**Vacuum space charge from a short pulse: why the metal surface belongs in the energy sum**

A femtosecond pulse releases N electrons from a round, flat Ag island of radius a in a photoemission electron microscope (PEEM). The electrons repel one another on their way to the detector. By how much does this change their mean kinetic energy, and how many electrons can leave in one pulse?

**Setting and conventions**

The pulse releases N = 600 electrons from an island with a = 1000 nm. The extractor field at the surface has the magnitude F = 5 kV/mm and pulls electrons away from the metal. The photon energy is 4.9 eV. The island shows a (100) face, for which the compiled work function is 4.36 eV (Patra 2017).

The premises of the model are these:

- Island and substrate form one flat, grounded, ideal conductor with a single work function.
- The electrons leave uniformly over the island, and the pulse is so short that they form a thin disc at a height h much smaller than a.
- The extractor supplies a uniform field and no image charges of its own.
- Forces are electrostatic, all N electrons escape, and they are far apart when they are detected.
- N is large, so N − 1 is replaced by N.

"Shift" means the change in mean kinetic energy caused by the other electrons of the pulse. The work done by the extractor field is subtracted, as is everything that a lone electron would also experience. A positive shift is a gain. The natural energy scale is

A = N e²/(4πε₀a) = 0.864 eV.

**A wrong attempt: the disc treated as if it were alone in space**

The following argument gives a false shift and a false charge limit.

Wrong step 1. The interaction energy is written as a sum over electron pairs,

U = Σ e²/(4πε₀r), with r the distance between the two electrons.

Step 2. The average of 1/r over a uniform disc is needed. Shift a copy of the disc sideways by r. The overlap of disc and copy has the area a²S(x), where x = r/a and

S(x) = 2 arccos(x/2) − (x/2)√(4 − x²), for x from 0 to 2.

This overlap counts the pairs with a given separation vector. The probability that a random pair has a scaled separation between x and x + dx is therefore (2/π) x S(x) dx, and

⟨1/r⟩ = (2/(πa)) ∫₀² S(x) dx = (2/(πa)) (4 − 4/3) = 16/(3πa).

Step 3. There are N²/2 pairs. Dividing their total energy by N gives U/N = (8/(3π)) A. If all of it turns into kinetic energy, the shift is

Wrong result: shift = +(8/(3π)) A = +0.733 eV.

In the same picture an electron at the centre of the disc has a potential energy of twice A and one at the rim has (4/π) A. The difference between them also scales as N/a, and it is read as a broadening.

Wrong step 4. A lone sheet with charge density σ = Ne/(πa²) produces a field σ/(2ε₀) directly behind it. Setting this equal to F gives

Wrong result: largest charge N = 2ε₀Fπa²/e = 1740 electrons.

**The symptom: more energy comes out than went in**

Let each emitted electron absorb one photon and start at or below the Fermi level. Taking it out of the metal costs at least the work function. Once the extractor work is subtracted, the mean kinetic energy can then be at most

4.9 eV − 4.36 eV = 0.540 eV.

The grounded metal, an ideal conductor at fixed potential, adds nothing to this budget. Yet the wrong attempt adds 0.733 eV per electron to whatever energy the electrons had at emission. Even if they all emerged with no kinetic energy, the books would be out by 0.193 eV per electron.

**The faulty line**

The error is in step 1. The sum contains the repulsion between electrons but leaves out the positive charge that they induce on the metal. The average in step 2 is correct for a disc far from any conductor. Step 4 repeats the omission, because it uses the field of a lone sheet although a conductor lies directly beneath it.

**The mended derivation**

*1. Energy of one pair.* Put two electrons at heights h₁ and h₂ with a lateral distance ρ. The grounded plane acts on each of them like mirror charges +e at depths h₁ and h₂. The distance from one electron to the other is r, and the distance from one electron to the other's image is r′:

r² = ρ² + (h₁ − h₂)²

r′² = ρ² + (h₁ + h₂)² = r² + 4h₁h₂

The pair energy is

u = (e²/(4πε₀)) (1/r − 1/r′).

Its derivative with respect to either height gives the correct force from the other electron and its image. Each electron is also attracted by its own image, with the energy −e²/(16πε₀h) at height h. A lone electron has this term too, so it drops out of the shift.

*2. Energy of a disc at height h.* All heights are now equal, so h₁h₂ = h². With the same pair weights as before, the interaction energy per electron is

G(h) = (A/π) ∫₀² S(x) [1 − x/√(x² + 4(h/a)²)] dx.

Two limits show what the metal does:

- For h much larger than a, the bracket tends to 1 and G tends to (8/(3π)) A. This is the energy of the lone disc.
- For h much smaller than a, only small x contribute to leading order. There S(x) tends to π, and G tends to 2(h/a)A.

The second limit is the energy per electron of a parallel-plate capacitor with charge density σ and gap h. At a fixed small height it scales as N/a², whereas at a fixed ratio h/a it scales as N/a.

The interaction energy per electron G(h) is plotted against the height h on logarithmic axes, with N = 600 electrons and a disc radius a = 1000 nm held fixed. Close to the metal it follows the capacitor formula; as the disc rises, it bends below that line and approaches the lone-disc value from below.

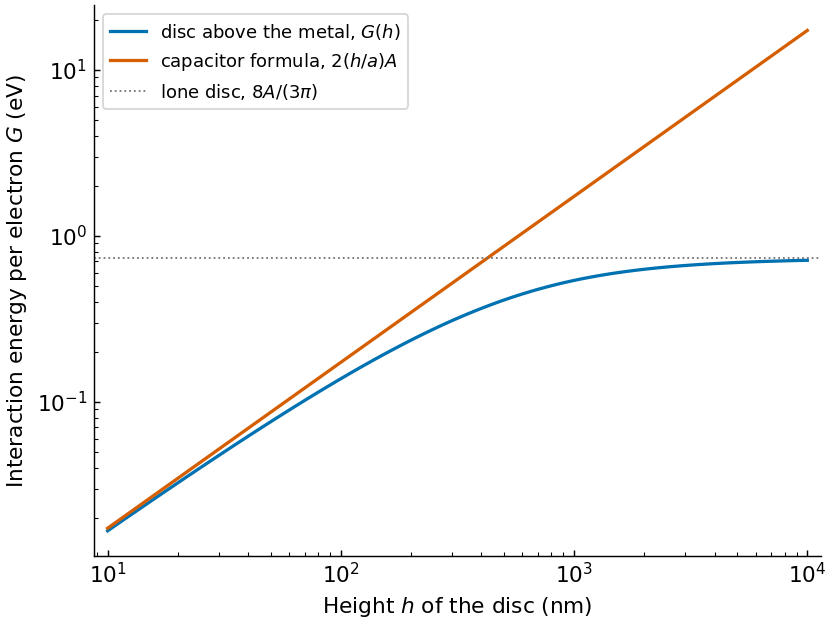

*3. Balance from surface to detector.* An electron at the moment of emission has h₁ = 0. Then r′ = r and u = 0, wherever the other electron may be. At detection the electrons are far apart, and u = 0 again. The pair energies depend on positions alone, so the sum of kinetic and potential energy is conserved. Hence

Correct result: mean shift from surface to detector = 0.

The lone-disc energy has not vanished from the physics. If the disc keeps its radius while it rises far above the metal, each electron on average pays (8/(3π)) A against the attraction of the images. When the disc then flies apart, the same amount comes back. The wrong attempt booked the second entry and missed the first.

*4. Reversal.* During the rise the shift is negative. For a disc that keeps its radius, it is −G(h):

| Height h (nm) | Shift at that height (eV) |
|---|---|
| 20 | −0.0324 |
| 200 | −0.235 |
| 1000 | −0.538 |
| much larger than a | −0.733 |

At the detector the mean is zero, but individual electrons may still differ. If some of them have gained energy from the interaction, others must have lost energy. A group of electrons selected by the analyser can therefore show a shift of either sign.

*5. Largest charge per pulse.* Consider the field at the surface below the centre of the disc. Disc and images push electrons back towards the metal with equal strength. Adding the two contributions gives the retarding field

(σ/ε₀) [1 − h/√(h² + a²)].

For h much smaller than a this tends to σ/ε₀, twice the value used in step 4 of the wrong attempt. The net extracting field at the centre is then F − σ/ε₀. Take as the criterion for saturation that this net field vanishes. It follows that σ = ε₀F, and

Correct result: N = ε₀Fπa²/e = 868 electrons.

The pulse with 600 electrons lies below this limit.

**Size of the error for the Ag island**

| Quantity | Without images (wrong) | With images |
|---|---|---|
| Mean shift, surface to detector (eV) | +0.733 | 0 |
| Saturation charge (electrons) | 1740 | 868 |

The whole of the predicted shift is error. It amounts to 1.36 times the largest kinetic energy that the photon leaves to an electron. The wrong saturation charge is twice the correct one.

The starting point of the energy count matters. Suppose a trajectory calculation begins with the disc already at h = 20 nm and takes the kinetic energies at that height as its input. The part of the rise below that height has then been paid for, and the gain still to come is

G(20 nm) = 0.0324 eV.

The capacitor formula 2(h/a)A gives 0.0346 eV for the same quantity. The lone-disc formula overstates the remaining gain by a factor of 22.6.

**How to set up the sum correctly**

First decide where the kinetic energy is specified. If it is specified at the metal surface, the mean shift at the detector is zero under the premises above. If it is specified for a disc at height h, the mean gain still to come is G(h). The value (8/(3π)) A applies when h is much larger than a. For the charge limit, use the field between the disc and the metal, which includes the induced charge and leads to σ = ε₀F.